# Negative effective U of the silicon vacancy: a wrong solution and its correction

## Problem

The vacancy states $V^{++}$, $V^{+}$ and $V^{0}$ hold $n=0,1,2$ electrons in a $t_2$ orbital triplet of energy $\varepsilon$. In the model, a classical tetragonal Jahn–Teller distortion $Q\ge 0$ shifts one orbital by $-FQ$ and the other two by $+FQ/2$, with $F>0$, and costs the elastic energy $KQ^2/2$. The electrons occupy the lowered orbital. Two of them have opposite spins and repel with energy $U$. The parameters $\varepsilon$, $U$, $F$ and $K$ are independent of $n$ and $Q$. Measured from undistorted $V^{++}$, the energy is

$$E_n(Q)=n\varepsilon+\tfrac12 n(n-1)U-nFQ+\frac{KQ^2}{2}. \tag{1}$$

Let $E_n$ be its minimum over $Q$. Find

$$U_{\rm eff}=E_2+E_0-2E_1,$$

the energy change in the reaction $V^{+}+V^{+}\to V^{++}+V^{0}$ between widely separated vacancies. Use the assumed values $U=0.25$ eV and $E_{\rm JT}=\frac{1}{2}\frac{F^2}{K}=0.2$ eV. All numerical results belong to this model.

## Wrong attempt

**This attempt is wrong.** Tildes mark its results.

**Step 1.** For one electron, $-FQ+KQ^2/2$ is least at $Q_1=F/K$, where it equals $-E_{\rm JT}$.

**Step 2.** Each electron gains $E_{\rm JT}$, so $n$ electrons gain $nE_{\rm JT}$:

$$\tilde E_n=n\varepsilon+\tfrac12 n(n-1)U-nE_{\rm JT}. \qquad\text{(wrong)}$$

**Step 3.** Therefore

$$\tilde U_{\rm eff}=(2\varepsilon+U-2E_{\rm JT})-2(\varepsilon-E_{\rm JT})=U.$$

**Wrong answer:** $\tilde U_{\rm eff}=+0.25$ eV, and $V^{+}$ is stable against the reaction however strong the coupling.

## The symptom

The coupling has dropped out of the answer: a gain linear in $n$ amounts to a shift of $\varepsilon$, which cancels in $U_{\rm eff}$. This calls for a check of $\tilde E_2$.

A minimum cannot lie above the energy at a trial geometry. Put two electrons at the one-electron geometry $Q_1$. Equation (1) gives

$$E_2(Q_1)=2\varepsilon+U-2\frac{F^2}{K}+\frac{1}{2}\frac{F^2}{K}=2\varepsilon+U-3E_{\rm JT}=\tilde E_2-E_{\rm JT}.$$

The trial energy lies 0.20 eV **below** the supposed minimum, so $\tilde E_2$ is wrong. Moreover, for $n=2$ the force at $Q_1$ is $-dE_n/dQ=nF-KQ_1=F$. It does not vanish, so further distortion lowers the energy still more.

## The faulty line

The fault is in Step 2. Multiplying the one-electron gain by $n$ treats each electron as if it had a distortion coordinate of its own. Here the electrons share one coordinate. They exert $n$ times the force and produce $n$ times the displacement, and the gain, half the product of force and displacement, scales as $n^2$.

## Mended derivation

Complete the square in (1) for each $n$:

$$E_n(Q)=n\varepsilon+\tfrac12n(n-1)U+\frac K2\left(Q-\frac{nF}{K}\right)^2-\frac{n^2}{2}\frac{F^2}{K}.$$

The minimum lies at $Q_n=nF/K$, with the gain $n^2E_{\rm JT}$. Thus

$$E_0=0,\qquad E_1=\varepsilon-E_{\rm JT},\qquad E_2=2\varepsilon+U-4E_{\rm JT},$$

and

$$\boxed{U_{\rm eff}=U-2E_{\rm JT}=U-\frac{F^2}{K}}$$

For linear coupling to one harmonic distortion, $U_{\rm eff}$ is negative when $F^2/K>U$. With the assumed $U$, this requires $E_{\rm JT}>0.125$ eV. The assumed gain meets the condition, and

$$U_{\rm eff}=-0.15\ \text{eV}.$$

At Fermi level $\mu$, measured on the same scale as $\varepsilon$, the ground state minimises $E_n-n\mu$. Neighbouring charge states cross at

$$\mu(++/+)=E_1-E_0=\varepsilon-E_{\rm JT},$$

$$\mu(+/0)=E_2-E_1=\varepsilon+U-3E_{\rm JT}.$$

The state $V^{+}$ is lowest for $\mu(++/+)<\mu<\mu(+/0)$. The upper bound minus the lower is $U_{\rm eff}$, so for negative $U_{\rm eff}$ the levels are inverted and no such interval exists. The ground state then passes directly from $V^{++}$ to $V^{0}$ at

$$\mu(++/0)=\tfrac12(E_2-E_0)=\varepsilon+\tfrac12U-2E_{\rm JT}.$$

At this Fermi level $V^{+}$ lies above both by $-U_{\rm eff}/2=0.075$ eV.

## Size of the error

The slip raises each energy by $\tilde E_n-E_n=n(n-1)E_{\rm JT}$. This vanishes for $n=0$ and $n=1$, so a one-electron check cannot reveal it.

| Quantity (eV) | Wrong | Correct |
|---|---|---|
| Relaxation gain of $V^{0}$ | $0.40$ | $0.80$ |
| $\mu(++/+)-\varepsilon$ | $-0.20$ | $-0.20$ |
| $\mu(+/0)-\varepsilon$ | $0.05$ | $-0.35$ |
| $U_{\rm eff}$ | $0.25$ | $-0.15$ |

The attempt overestimates $U_{\rm eff}$ by $2E_{\rm JT}=0.40$ eV. This exceeds $U$ and reverses the sign.

The one-electron gain $E_{\rm JT}$ is varied in the figure at fixed $U=0.25$ eV, and $U_{\rm eff}$ is the height of the level $\mu(+/0)$ above $\mu(++/+)$. The wrong $\mu(+/0)$ runs parallel to $\mu(++/+)$, always higher by $U$. The correct one falls three times as fast and crosses $\mu(++/+)$ at $E_{\rm JT}=0.125$ eV, beyond which the levels are inverted and $V^{+}$ is not the ground state at any Fermi level.

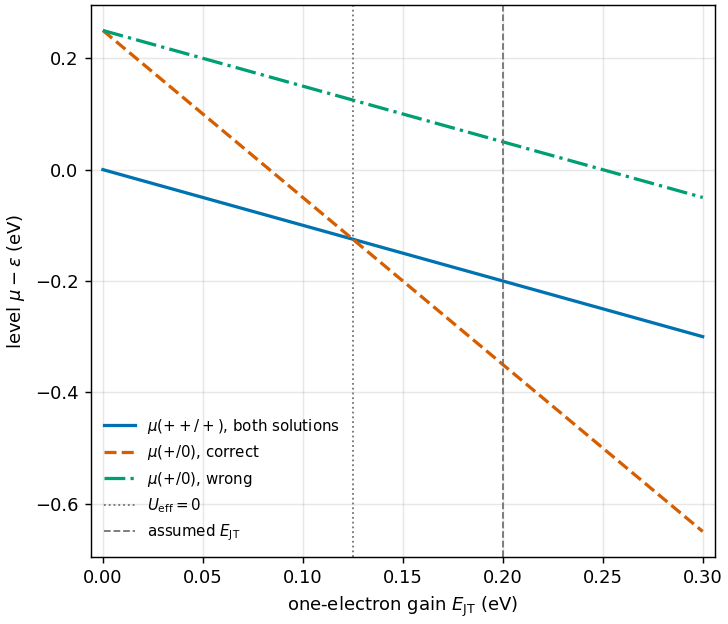

For the effect on populations, restrict the count to the relaxed states and give them equal vibrational factors. Three equivalent tetragonal axes and the spin of $V^{+}$ yield the weights $g_0=1$, $g_1=6$, $g_2=3$. The equilibrium fractions $p_n\propto g_n e^{-(E_n-n\mu)/k_BT}$ obey

$$\frac{p_1^2}{p_0p_2}=\frac{g_1^2}{g_0g_2}\,e^{U_{\rm eff}/k_BT}\equiv s^2,\qquad s>0.$$

Since $1-p_1=p_0+p_2\ge2\sqrt{p_0p_2}=2p_1/s$, the largest fraction of $V^{+}$ at any Fermi level is $s/(s+2)$, reached when $p_0=p_2$. At 300 K the wrong attempt allows 99.5 % of the vacancies to be $V^{+}$, whereas the correct maximum is 8.7 %.